# Charge balance and threshold drift in a one-node floating-gate cell

I want the rate at which the threshold of a 40 nm NAND cell moves when electrons leave its floating gate at 0.1 fA, and the rate at which the floating-gate potential moves meanwhile. I solve a cell with one floating node and two capacitors, derive the general law from its premises, and compare the two.

## Conventions and model

Let $Q$ be the net charge on the floating gate, treated as a continuous variable, and let $e>0$ be the elementary charge. I define the electron current $I$ as $e$ times the net number of electrons arriving on the floating gate per unit time. Charge conservation then reads

$$\frac{dQ}{dt}=-I. \tag{1}$$

Programming has $I>0$. An erase with an outward electron current of magnitude $I_0$ has $I=-I_0$.

The floating gate is a conductor at potential $V_{FG}$. A constant capacitance $C_{CG}$ joins it to the control gate at $V_{CG}$. A constant capacitance $C_{ox}$, across the tunnel dielectric, joins it to the channel, which I treat as a conductor at $V_B$. I set work-function differences to zero, put no charge in the dielectrics, and take the electrostatics to follow $Q$ instantly. Gauss's law gives

$$Q=C_{CG}(V_{FG}-V_{CG})+C_{ox}(V_{FG}-V_B). \tag{2}$$

The model also needs a read rule. A read is made at $V_B=0$ and moves no charge, and the channel meets the read criterion when $V_{FG}$ equals a fixed value $V^*$. The threshold $V_T$ is the control-gate voltage that would achieve this with the charge present at that instant. So $V_T(t)$ is defined throughout an erase, whatever voltages the terminals carry at the time.

Neither capacitor can be dropped. With $C_{CG}=0$ the control gate has no effect on $V_{FG}$ and there is no threshold. With $C_{ox}=0$ the total capacitance equals $C_{CG}$, and the model cannot tell the two apart.

## Closed-form solution

I write $C_0=C_{CG}+C_{ox}$ for the total capacitance of this model and $\alpha=C_{CG}/C_0$ for its coupling ratio. Solving (2) gives

$$V_{FG}=\alpha V_{CG}+(1-\alpha)V_B+\frac{Q}{C_0}. \tag{3}$$

Setting $V_{FG}=V^*$, $V_B=0$ and $V_{CG}=V_T$ gives

$$V_T=V_N-\frac{Q}{C_{CG}},\qquad V_N=\frac{V^*}{\alpha}, \tag{4}$$

where $V_N$ is the threshold of the neutral cell. I differentiate (4) and (3) and use (1):

$$\frac{dV_T}{dt}=\frac{I}{C_{CG}}, \tag{5}$$

$$\frac{dV_{FG}}{dt}=-\frac{I}{C_0}+\alpha\frac{dV_{CG}}{dt}+(1-\alpha)\frac{dV_B}{dt}. \tag{6}$$

At fixed terminal voltages the last two terms of (6) vanish, leaving $dV_{FG}/dt=-I/C_0$. Equation (5) needs no such condition, because the operating voltages do not appear in (4).

The two denominators come from two different constraints. With the terminals fixed, an added charge $\delta Q$ changes the voltage across both capacitors by the same amount, so they share it in parallel. At threshold, the voltage across the tunnel capacitor is pinned at $V^*$ and its charge at $C_{ox}V^*$. The whole of $\delta Q$ must then sit on the control-gate capacitor, which requires $\delta V_T=-\delta Q/C_{CG}$.

## Numbers for the erase

I take a square gate of side $L=$ 40 nm, so the tunnel area is $S=L^2$. The remaining parameters are assumed, and the results below belong to this model cell:

- a tunnel dielectric of thickness $t_{ox}=$ 8 nm;
- a control dielectric of thickness $t_c=$ 12 nm, covering the top of the floating gate and two sidewalls of height $h=$ 30 nm;
- a relative permittivity $\varepsilon_r=$ 3.9 for both dielectrics;
- a read level $V^*=$ 0.5 V.

I model each face as a parallel-plate capacitor:

$$C_{ox}=\frac{\varepsilon_r\varepsilon_0L^2}{t_{ox}},\qquad C_{CG}=\frac{\varepsilon_r\varepsilon_0L(L+2h)}{t_c}.$$

This gives $C_{ox}=$ 6.91 × 10⁻¹⁸ F, $C_{CG}=$ 1.15 × 10⁻¹⁷ F and $C_0=$ 1.84 × 10⁻¹⁷ F, so that $\alpha=$ 0.625 and $V_N=$ 0.800 V.

An outward current $I_0=$ 0.1 fA removes 624 electrons per second. By (5) the threshold drifts at −8.69 V/s. By (6), at fixed terminal voltages, the floating-gate potential rises at 5.43 V/s. Each electron removed lowers the threshold by $e/C_{CG}=$ 13.9 mV and raises the floating gate by $e/C_0=$ 8.70 mV.

These are instantaneous rates. To follow a whole erase I need a law for the current.

## Erase at fixed terminal voltages

I ground the control gate and raise the channel to $V_B>0$. The field in the tunnel dielectric, counted positive when it pulls electrons off the floating gate, is $E=(V_B-V_{FG})/t_{ox}$. Equations (3) and (4) turn this into

$$E=\frac{\alpha\,(V_B+V_T-V_N)}{t_{ox}}. \tag{7}$$

I assume that no current crosses the control dielectric and that the tunnel current has the Fowler–Nordheim form

$$I=-AS\,E^2e^{-B/E},\qquad E>0, \tag{8}$$

with assumed constants $A=$ 1 × 10⁻⁶ A/V² and $B=$ 25 V/nm. Here and below, $e$ raised to a power denotes the exponential function.

The erase starts from a threshold $V_{Ti}=$ 3 V, and I choose $V_B$ so that the initial current is $-I_0$. With $x=B/E$, the starting value obeys $x_0^2e^{x_0}=ASB^2/I_0$. Taking the square root and dividing by 2 puts this in the form that defines the Lambert function, whose principal branch $W$ gives

$$x_0=2\,W\!\left(\frac B2\sqrt{\frac{AS}{I_0}}\right).$$

I find $x_0=$ 30.0 and $E_0=B/x_0=$ 0.832 V/nm. Equation (7) then requires $V_B=$ 8.45 V.

At fixed terminals (6) gives $dE/dt=I/(C_0t_{ox})$. Inserting (8) and changing to the variable $x$ cancels the factor $E^2$:

$$\frac{dx}{dt}=\frac{ASB}{C_0t_{ox}}\,e^{-x}.$$

Thus $e^x$ grows linearly in time, and

$$x(t)=x_0+\ln\!\left(1+\frac t\tau\right),\qquad \tau=\frac{C_0t_{ox}\,e^{x_0}}{ASB}=\frac{C_0t_{ox}E_0}{x_0I_0}. \tag{9}$$

The time constant is $\tau=$ 40.8 ms. From (7), (8) and the definition of $E$, the transient is

$$V_T(t)=V_{Ti}-\frac{t_{ox}E_0}{\alpha}\left(1-\frac{x_0}{x}\right),\qquad V_{FG}(t)=V_B-t_{ox}E_0\,\frac{x_0}{x}, \tag{10}$$

$$I(t)=-\frac{I_0}{1+t/\tau}\left(\frac{x_0}{x}\right)^2. \tag{11}$$

Differentiating (10), with $dx/dt=1/(\tau+t)$ and the second form of $\tau$ in (9), returns $I(t)/C_{CG}$ for the threshold and $-I(t)/C_0$ for the floating gate at every $t\ge0$. The values are:

| $t$ (s) | Outward current (fA) | $V_T$ (V) | $V_{FG}$ (V) | $dV_T/dt$ (V/s) |
|---|---|---|---|---|
| 0 | 0.1 | 3.000 | 1.795 | −8.69 |
| 0.01 | 0.0792 | 2.923 | 1.843 | −6.88 |
| 0.1 | 0.0267 | 2.578 | 2.059 | −2.32 |
| 1 | 0.00320 | 1.963 | 2.443 | −0.278 |
| 10 | 2.90 × 10⁻⁴ | 1.350 | 2.826 | −0.0252 |

Over these 10 s the floating gate loses 119 electrons. Its potential rises by 1.03 V while the threshold falls by 1.65 V, and the ratio of the two magnitudes is $\alpha$. The rise of $V_{FG}$ lowers the field, so the erase slows itself down.

The transient (10) is plotted against logarithmic time, with the control gate grounded, $V_B=$ 8.45 V and an initial outward current of 0.1 fA. Both voltages move little until $t$ approaches $\tau=$ 40.8 ms, and well beyond $\tau$ they change roughly logarithmically in time. At every instant the rise of $V_{FG}$ is $\alpha=$ 0.625 times the fall of $V_T$, because the same lost charge is divided by $C_0$ in one case and by $C_{CG}$ in the other.

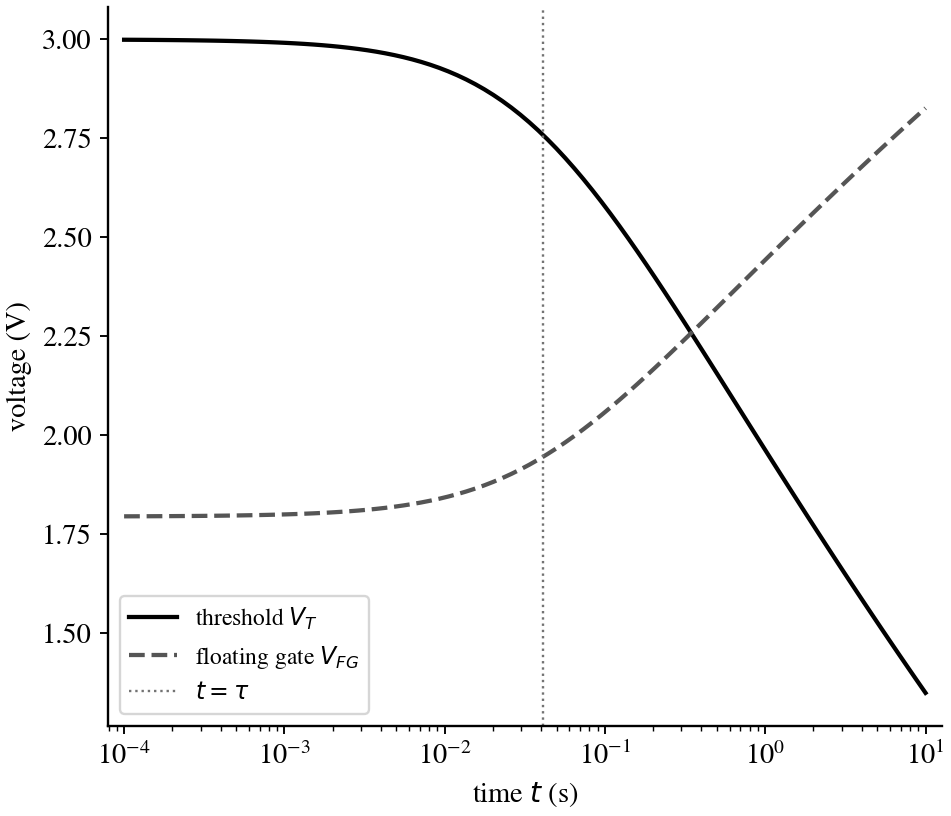

To reach a final threshold $V_{Tf}=$ −1 V, the field must fall to the value $E_f$ given by (7), and $x$ must grow to $x_f=B/E_f=$ 48.1. By (9) this takes $\tau(e^{x_f-x_0}-1)=$ 2.8 × 10⁶ s.

## Erase at fixed current

The magnitude of (8) increases monotonically with $E$, so holding the current at $-I_0$ means holding the field at $E_0$. By (7) the channel voltage must then rise as fast as the threshold falls:

$$\frac{dV_B}{dt}=-\frac{dV_T}{dt}=\frac{I_0}{C_{CG}}.$$

The threshold now falls linearly and reaches $V_{Tf}$ after $C_{CG}(V_{Ti}-V_{Tf})/I_0=$ 0.460 s. In that time 287 electrons leave, and $V_B$ climbs from 8.45 V to 12.5 V.

For the floating gate I have to keep the ramp term in (6):

$$\frac{dV_{FG}}{dt}=\frac{I_0}{C_0}+(1-\alpha)\frac{I_0}{C_{CG}}=\frac{I_0}{C_{CG}}.$$

The same current therefore raises the floating gate at 8.69 V/s under the ramp and at 5.43 V/s at fixed terminals. The threshold drift is the same in both cases.

## The general statement

I now replace the tunnel capacitor by arbitrary surroundings, under three premises.

1. The floating gate is an equipotential conductor whose charge obeys (1), and the electrostatics is quasi-static.
2. The control gate couples through a constant $C_{CG}$. The rest of the floating-gate charge is a fixed differentiable function $G(V_{FG},\mathbf u)$, where $\mathbf u$ lists the voltages of the other, driven terminals. It does not depend on $V_{CG}$, and $\partial G/\partial V_{FG}\ge0$.
3. At fixed read voltages $\mathbf u_R$, the read criterion is met at a single floating-gate potential $V^*$, independent of $Q$ and $V_{CG}$.

Gauss's law becomes

$$Q=C_{CG}(V_{FG}-V_{CG})+G(V_{FG},\mathbf u). \tag{12}$$

Evaluated at the read condition, it gives

$$V_T=V^*+\frac{G(V^*,\mathbf u_R)-Q}{C_{CG}},$$

in which everything except $Q$ is constant. I differentiate this expression, and then differentiate (12) at fixed $V_{CG}$ and $\mathbf u$:

$$\boxed{\frac{dV_T}{dt}=\frac{I}{C_{CG}},\qquad \left.\frac{dV_{FG}}{dt}\right|_{V_{CG},\mathbf u}=-\frac{I}{C_T},\qquad C_T=C_{CG}+\frac{\partial G}{\partial V_{FG}}.} \tag{13}$$

The two-capacitor cell is the case $G=C_{ox}(V_{FG}-V_B)$, for which $C_T=C_0$. It reproduces the threshold law in full because $G$ enters $V_T$ as a constant offset. What the general derivation adds is the meaning of $C_T$: it is the differential capacitance at the operating point. No current law was used in (13).

## Comparison with three extensions

**A driven neighbour.** I add an assumed capacitance $C_f=$ 1 × 10⁻¹⁸ F to a grounded electrode. This adds $C_fV_{FG}$ to $G$, so $C_T=C_0+C_f$ and the threshold drift is unchanged.

**A nonlinear channel.** At $V_B=0$ and $V_{FG}\ge0$, I replace the charge on the tunnel capacitor by

$$G=2C_{ox}V_d\left(\sqrt{1+V_{FG}/V_d}-1\right),$$

with an assumed $V_d=$ 0.1 V. Then $C_T=C_{CG}+C_{ox}/\sqrt{1+V_{FG}/V_d}$. I prescribe the current and evaluate the rates at $V_{FG}=V^*$, where $C_T=$ 1.43 × 10⁻¹⁷ F. The threshold drift is again unchanged.

**A floating neighbour.** I join two identical two-capacitor cells through $C_f$, with common $V_{CG}$ and $V_B$. The neighbour is not a driven terminal, so I solve for both floating potentials:

$$\begin{pmatrix}C_0+C_f&-C_f\\-C_f&C_0+C_f\end{pmatrix}\begin{pmatrix}V_1\\V_2\end{pmatrix}=\begin{pmatrix}Q_1\\Q_2\end{pmatrix}+(C_{CG}V_{CG}+C_{ox}V_B)\begin{pmatrix}1\\1\end{pmatrix}.$$

The symmetric mode has capacitance $C_0$ and the antisymmetric mode $C_0+2C_f$. Adding their contributions gives

$$V_1=\alpha V_{CG}+(1-\alpha)V_B+\frac{(1-\kappa)Q_1+\kappa Q_2}{C_0},\qquad \kappa=\frac{C_f}{C_0+2C_f}.$$

This is (3) with a weighted charge in place of $Q$; here $\kappa=$ 0.0490. Repeating the steps that led to (5) and (6), I obtain

$$\frac{dV_{T1}}{dt}=\frac{(1-\kappa)I_1+\kappa I_2}{C_{CG}},\qquad \left.\frac{dV_1}{dt}\right|_{V_{CG},V_B}=-\frac{(1-\kappa)I_1+\kappa I_2}{C_0}. \tag{14}$$

If both cells carry the same current, $\kappa$ drops out and the one-node result returns. If $I_2=0$, (14) has the form of (13) with the effective capacitances $C_{CG}/(1-\kappa)$ and $C_0/(1-\kappa)$, which include the paths through the neighbour. If $I_1=0$, the threshold of cell 1 still drifts, at $\kappa I_2/C_{CG}$. That interference amounts to −0.426 V/s when the neighbour is erased at 0.1 fA.

For an outward current of 0.1 fA from the observed cell, at fixed terminal voltages, the models compare as follows:

| Model | $dV_T/dt$ (V/s) | $dV_{FG}/dt$ (V/s) |
|---|---|---|
| Two capacitors | −8.69 | 5.43 |
| Driven neighbour | −8.69 | 5.15 |
| Nonlinear channel, at $V^*$ | −8.69 | 6.98 |
| Floating neighbour, same current | −8.69 | 5.43 |
| Floating neighbour, no current | −8.26 | 5.16 |

The first three rows have the same $C_{CG}$ and different $C_T$: they share one threshold drift and have three different floating-gate rates, as (13) requires. In the last row the floating neighbour raises the effective control-gate capacitance, and the threshold drift is reduced by the factor $1-\kappa$.